# Solution key: minority carriers at the back contact of a short-base Ge diode

**Question.** The p-type base of an n⁺p germanium diode has doping $N$ and lies between the depletion edge at $x=0$ and a contact at $x=W$. Electrons in it have diffusion coefficient $D$, lifetime $\tau$ and diffusion length $L=\sqrt{D\tau}$. The contact draws an electron flux $S\,\delta n(W)$.

(a) Derive the saturation current density $J_0$ of the base, the limit that a metal sets on $S$, and the effective $S$ of a high-low junction, by solving the diffusion equation.

(b) Derive the same results by counting reflected carriers.

(c) State what each route assumes.

(d) Evaluate the results for a model diode.

**Result to be reached.** With $s=SL/D$,

$$J_0=\frac{qDn_i^2}{NL}\;\frac{s\cosh(W/L)+\sinh(W/L)}{s\sinh(W/L)+\cosh(W/L)} .$$

A metal limits $S$ to the order of $v_R=\sqrt{kT/2\pi m}$. A high-low junction, backed by a p⁺ layer of thickness $W_+$ and a metal, acts as a contact with

$$S_\text{eff}=\frac{N}{N_+}\,\frac{n_{ie+}^2}{n_i^2}\,\frac{D_+}{L_+}\coth\frac{W_+}{L_+}.$$

## Conventions and common premises

The flux $F$ counts electrons per area and time moving in the $+x$ direction, from the junction to the contact. The current density is written as the positive quantity $J=qF$ under forward bias; the conventional electron current points along $-x$. $J_0$ is the part of the saturation current that comes from electrons in the base, so hole injection into the n⁺ side is not included.

The problem is one-dimensional and steady. Doping is uniform within each layer, the quasi-neutral layers are free of field, and injection is low, so that the hole density stays at $N$, with $N\gg n_i$. Electrons are non-degenerate. Their equilibrium density is $n_0=n_i^2/N$, and $\delta n=n-n_0$.

The quasi-Fermi levels are flat across the depletion region. A forward voltage $V$ therefore sets

$$\delta n(0)=n_0\left(e^{qV/kT}-1\right).$$

Both routes seek the ratio $v_\text{in}=F(0)/\delta n(0)$, a velocity. Once it is known, $J=qn_0v_\text{in}(e^{qV/kT}-1)$, and hence

$$J_0=q\,n_0\,v_\text{in}.$$

In the p⁺ layer, symbols carry the index $+$. Its equilibrium electron density is written $n_{0+}=n_{ie+}^2/N_+$. This defines the effective intrinsic density $n_{ie+}$, which thereby contains band-gap narrowing and hole degeneracy.

## (a) First derivation: the diffusion equation

### Step 1. Profile in the base

Fick's law gives $F=-D\,d\delta n/dx$, and continuity gives $dF/dx=-\delta n/\tau$. Together,

$$\frac{d^2\delta n}{dx^2}=\frac{\delta n}{L^2}.$$

The general solution, written from the contact backwards, is

$$\delta n=A\cosh\frac{W-x}{L}+B\sinh\frac{W-x}{L}.$$

At $x=W$ the density is $A$ and the flux is $DB/L$. The contact condition $F(W)=S\,\delta n(W)$ becomes $DB/L=SA$, so $B=sA$. Fixing $A$ by the density at $x=0$ gives

$$\delta n(x)=\delta n(0)\,\frac{\cosh\frac{W-x}{L}+s\sinh\frac{W-x}{L}}{\cosh\frac WL+s\sinh\frac WL}.$$

### Step 2. Current

Differentiation at $x=0$ yields

$$v_\text{in}=\frac{F(0)}{\delta n(0)}=\frac DL\,\frac{s\cosh(W/L)+\sinh(W/L)}{s\sinh(W/L)+\cosh(W/L)}.$$

Multiplication by $qn_0=qn_i^2/N$ is the stated $J_0$.

The derivative with respect to $S$ is

$$\frac{dv_\text{in}}{dS}=\frac{1}{\left[\cosh(W/L)+s\sinh(W/L)\right]^2}>0 .$$

$J_0$ thus rises with $S$, from $\tanh(W/L)$ at $s=0$ towards $\coth(W/L)$ at $s\to\infty$, both in units of $qDn_0/L$. A limit on $S$ is therefore also a limit on $J_0$.

### Step 3. The limit set by a metal

Let the electrons at the contact have a Maxwellian velocity distribution with isotropic mass $m$ and density $n$. The flux arriving at the metal is

$$n\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv=n\sqrt{\frac{kT}{2\pi m}}=n\,v_R .$$

A fraction $r$ of the arriving electrons is reflected, so the metal takes up $(1-r)v_Rn$. The metal is in equilibrium with the holes at the contact, and it emits the flux that balances this uptake at $n=n_0$, namely $(1-r)v_Rn_0$. The net flux is

$$F(W)=(1-r)\,v_R\,(n-n_0),\qquad S=(1-r)\,v_R\le v_R .$$

This also justifies the linear form $F=S\,\delta n$ of the contact condition.

### Step 4. High-low junction

Now the base ends at $x=W$ on a p⁺ layer. Let both quasi-Fermi levels be continuous across the p–p⁺ transition, with separation $\Delta$ at that place. At fixed hole densities, non-degenerate electrons obey

$$\frac{\delta n}{n_0}=\frac{\delta n_+}{n_{0+}}=e^{\Delta/kT}-1 .$$

The excess density on the p⁺ side is therefore smaller or larger than that in the base by the factor

$$\rho=\frac{n_{0+}}{n_0}=\frac{N}{N_+}\,\frac{n_{ie+}^2}{n_i^2}.$$

The p⁺ layer obeys the same diffusion equation as the base. Its metal contact is taken as a perfect sink, $\delta n_+=0$, which is the limit $s\to\infty$ of Step 2. The flux entering the layer is

$$F=\frac{D_+}{L_+}\coth\frac{W_+}{L_+}\;\delta n_+ .$$

No carriers are lost in the transition itself, so the same flux leaves the base. Inserting $\delta n_+=\rho\,\delta n(W)$ gives

$$S_\text{eff}=\frac{F}{\delta n(W)}=\rho\,\frac{D_+}{L_+}\coth\frac{W_+}{L_+},$$

which is the stated result.

## (b) Second derivation: reflected carriers

### Step 1. Two fluxes and a reflectance

Divide the electrons into those moving to the right and those moving to the left. Each group is half of a Maxwellian, with its own density. By the integral above, a group of density $n_\rightarrow$ carries the flux $2v_Rn_\rightarrow$, because $n_\rightarrow$ is half the density of the completed Maxwellian.

Let $a$ and $b$ be the right- and left-going fluxes minus their equilibrium values. Then

$$F=a-b,\qquad \delta n=\frac{a+b}{2v_R}.$$

Whatever lies to the right of a plane is described by one number, its reflectance $R=b/a$. The velocity that the plane presents is

$$\frac{F}{\delta n}=2v_R\,y,\qquad y=\frac{1-R}{1+R}.$$

### Step 2. The limit set by a metal

A metal returns the fraction $r$ of the excess flux, since its thermal emission belongs to the equilibrium part that has been subtracted. With $R=r$,

$$S=2v_R\,\frac{1-r}{1+r}\le 2v_R .$$

The bound is again of order $v_R$. The factor 2 for a fully absorbing metal arises because the excess density there consists of right-going electrons alone.

### Step 3. Growing the base layer by layer

Per unit length, let an electron be turned back with probability $\sigma$ and be lost by recombination with probability $\kappa$. Put a thin layer $dw$ in front of a stack of base thickness $w$ and reflectance $R$. The layer returns $\sigma\,dw$ of the incoming flux and passes $1-(\kappa+\sigma)dw$. Passed electrons may bounce between stack and layer, and the geometric series of these bounces gives

$$R(w+dw)=\sigma\,dw+\frac{\left[1-(\kappa+\sigma)dw\right]^2R}{1-\sigma R\,dw}.$$

To first order in $dw$,

$$\frac{dR}{dw}=\sigma-2(\kappa+\sigma)R+\sigma R^2 .$$

Since $dy/dR=-2/(1+R)^2$, the equation for $y$ is

$$\frac{dy}{dw}=\kappa-(\kappa+2\sigma)\,y^2 .$$

### Step 4. Link to $D$ and $L$

The two fluxes change along $x$ as

$$\frac{da}{dx}=-(\kappa+\sigma)a+\sigma b,\qquad \frac{db}{dx}=(\kappa+\sigma)b-\sigma a .$$

Their sum and difference obey

$$\frac{d(a+b)}{dx}=-(\kappa+2\sigma)(a-b),\qquad \frac{d(a-b)}{dx}=-\kappa(a+b).$$

The first relation states that $F$ is proportional to $-d\delta n/dx$, with coefficient $D=2v_R/(\kappa+2\sigma)$. The second gives a loss rate $2v_R\kappa\,\delta n$ per volume, so $1/\tau=2v_R\kappa$. Hence

$$\frac1L=\sqrt{\kappa(\kappa+2\sigma)},\qquad \frac DL=2v_R\sqrt{\frac{\kappa}{\kappa+2\sigma}} .$$

### Step 5. Integration

Scale $y$ by its stationary value: $y=u\sqrt{\kappa/(\kappa+2\sigma)}$. The velocity presented by the stack is then $2v_Ry=uD/L$, and

$$\frac{du}{dw}=\frac{1-u^2}{L}.$$

At $w=0$ the bare contact presents $S$, so $u(0)=SL/D=s$. Separation of variables gives

$$\frac{1+u}{1-u}=\frac{1+s}{1-s}\,e^{2w/L}\quad\Rightarrow\quad u(W)=\frac{s+\tanh(W/L)}{1+s\tanh(W/L)} .$$

For $s=1$ the solution is the constant $u=1$, which the last formula also gives. Multiplying numerator and denominator by $\cosh(W/L)$, and then forming $J_0=qn_0\,u(W)\,D/L$, reproduces the stated $J_0$.

### Step 6. High-low junction

Take the case $\rho<1$, where the p–p⁺ transition is a barrier for electrons leaving the base. Let a fraction $t$ of the right-going flux cross it, and let every electron arriving from the p⁺ side cross back. The velocity $v_R$ is taken equal on both sides. In equilibrium the crossings must balance, $t\,v_Rn_0=v_Rn_{0+}$, so $t=\rho$.

If the p⁺ layer with its metal has reflectance $R_+$, an incoming flux $a$ returns $(1-\rho)a$ from the barrier and $\rho R_+a$ from the layer. The total reflectance is

$$R=1-\rho(1-R_+).$$

Let $S_+=2v_R(1-R_+)/(1+R_+)$ be the velocity presented by the p⁺ layer. Elimination of $R_+$ yields

$$S_\text{eff}=2v_R\,\frac{1-R}{1+R}=\frac{\rho\,S_+}{1+(1-\rho)\,S_+/2v_R}.$$

Step 5, applied to the p⁺ layer with a fully absorbing metal, gives

$$S_+=\frac{D_+}{L_+}\,\frac{s_++\tanh(W_+/L_+)}{1+s_+\tanh(W_+/L_+)},\qquad s_+=\frac{2v_RL_+}{D_+}.$$

Let $2v_R$ be large compared with $(D_+/L_+)\coth(W_+/L_+)$. Then $s_+\tanh(W_+/L_+)\gg1$, so $S_+$ tends to $(D_+/L_+)\coth(W_+/L_+)$, and the denominator of $S_\text{eff}$ tends to 1. What remains is

$$S_\text{eff}=\rho\,\frac{D_+}{L_+}\coth\frac{W_+}{L_+},$$

in agreement with part (a).

## (c) What each route assumes

Both routes use the common premises listed at the start. They differ as follows.

| Point | Diffusion equation | Reflected carriers |
|---|---|---|
| Transport in the layers | Fick's law and a lifetime | constant $\sigma$ and $\kappa$ per length; Fick's law follows |
| Velocities at the metal | one full Maxwellian of density $n$ | two half-Maxwellians of unequal density |
| Resulting $S$ | $(1-r)v_R$ | $2v_R(1-r)/(1+r)$ |
| High-low transition | quasi-Fermi levels continuous, no loss | barrier with balanced crossings, no loss, $\rho<1$, equal $v_R$ |
| Back of the p⁺ layer | perfect sink, $\delta n_+=0$ | absorbing metal with finite velocity $2v_R$ |
| Condition for the stated $S_\text{eff}$ | contained in the two premises above | $2v_R\gg(D_+/L_+)\coth(W_+/L_+)$ |

The two expressions for the metal have the ratio $(1+r)/2$, which lies between one half and one. The order of magnitude of the limit is thus common to both, while its prefactor depends on the velocity distribution assumed at the contact.

## (d) Numbers for a model diode

The temperature is 300 K, and the band gap of Ge is 0.66 eV at 300 K (compiled value, Wing 2021). All other parameters are assumed, so the results belong to the model. Each band is a single isotropic parabola, with assumed masses 0.5 $m_e$ for electrons and 0.35 $m_e$ for holes. With

$$n_i^2=4\left(\frac{kT}{2\pi\hbar^2}\right)^3(m\,m_h)^{3/2}e^{-E_g/kT},$$

the intrinsic density is $n_i=$ 1.94 × 10¹³ cm⁻³.

| Assumed parameter | Base | p⁺ layer |
|---|---|---|
| Doping (cm⁻³) | 10¹⁶ | 10¹⁹ |
| Diffusion coefficient (cm²/s) | 50 | 10 |
| Diffusion length (µm) | 100 | 2 |
| Thickness (µm) | 5 | 0.5 |

The ratio $n_{ie+}^2/n_i^2$ is assumed to be 5. These values give $n_0=$ 3.77 × 10¹⁰ cm⁻³, $v_R=$ 3.80 × 10⁶ cm/s, $D/L=$ 5000 cm/s and $\rho=$ 0.00500.

To see where the electrons go, divide the contact flux $S\,\delta n(W)$ by $F(0)$. From the profile of part (a), the share that reaches the contact is

$$\frac{F(W)}{F(0)}=\frac{s}{s\cosh(W/L)+\sinh(W/L)} .$$

| Contact at $x=W$ | $S$ (cm/s) | $s$ | $J_0$ (A/cm²) | Share reaching the contact |
|---|---|---|---|---|
| Metal, $S=v_R$ | 3.80 × 10⁶ | 761 | 5.89 × 10⁻⁴ | 0.999 |
| Metal, $S=2v_R$ | 7.61 × 10⁶ | 1520 | 5.96 × 10⁻⁴ | 0.999 |
| High-low junction | 1020 | 0.204 | 7.59 × 10⁻⁶ | 0.802 |

**Metal.** Doubling $S$ from $v_R$ to $2v_R$ raises $J_0$ by 1.3 %. The reason follows from the limit $L\to\infty$ at fixed $W$, $D$ and $S$:

$$J_0\to\frac{q\,n_0}{W/D+1/S}.$$

Diffusion through the base and uptake by the contact act in series. Here $W/D$ is 38.0 times as large as $1/v_R$, so diffusion sets the current and the uncertain prefactor of the metal limit has little weight.

**High-low junction.** It lowers $J_0$ by a factor of 78.5 relative to the metal with $S=2v_R$. The difference between $J_0$ and the value $qDn_0/L$ of an infinitely long base has the sign of $s-1$, because

$$(s\cosh z+\sinh z)-(s\sinh z+\cosh z)=(s-1)\,e^{-z},\qquad z=W/L .$$

With the high-low junction $s<1$, and the short base has a smaller $J_0$ than a long one. With the metal $s>1$, and the order is reversed.

The plot below shows $J_0$ against $S$ for three base thicknesses, with $N$, $D$ and $L$ held at the values of the model diode. All curves cross at $S=D/L$, where $J_0$ has its long-base value; a thinner base has the smaller $J_0$ to the left of this point and the larger one to the right. At $S=v_R$ the curves are nearly flat, whereas at the $S_\text{eff}$ of the high-low junction $J_0$ of the thinnest base still depends clearly on $S$.

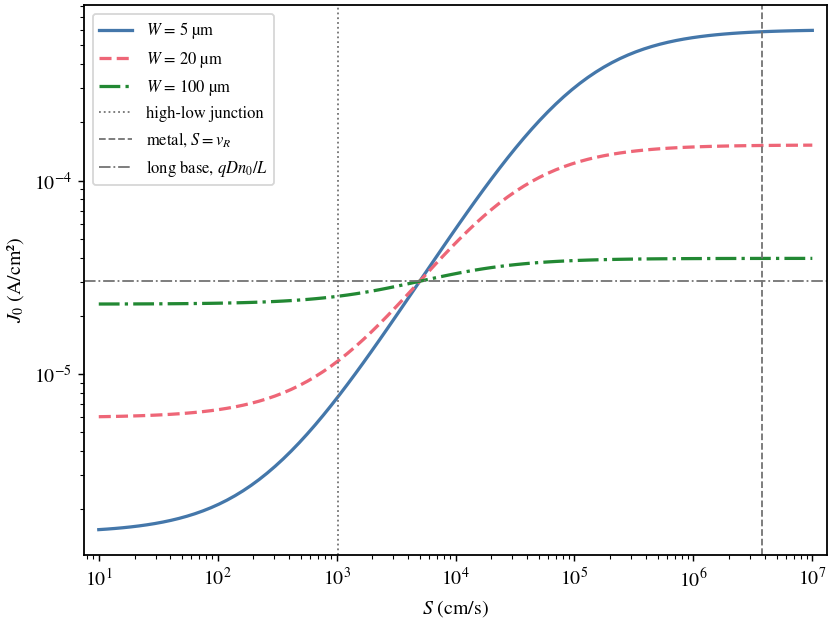

**Check of the limit in part (b).** The p⁺ layer presents $(D_+/L_+)\coth(W_+/L_+)=$ 2.04 × 10⁵ cm/s, which is less than a twentieth of $2v_R$. The full expression of Step 6, with finite $s_+$, gives $S_\text{eff}=$ 970 cm/s, compared with 1020 cm/s from the stated formula.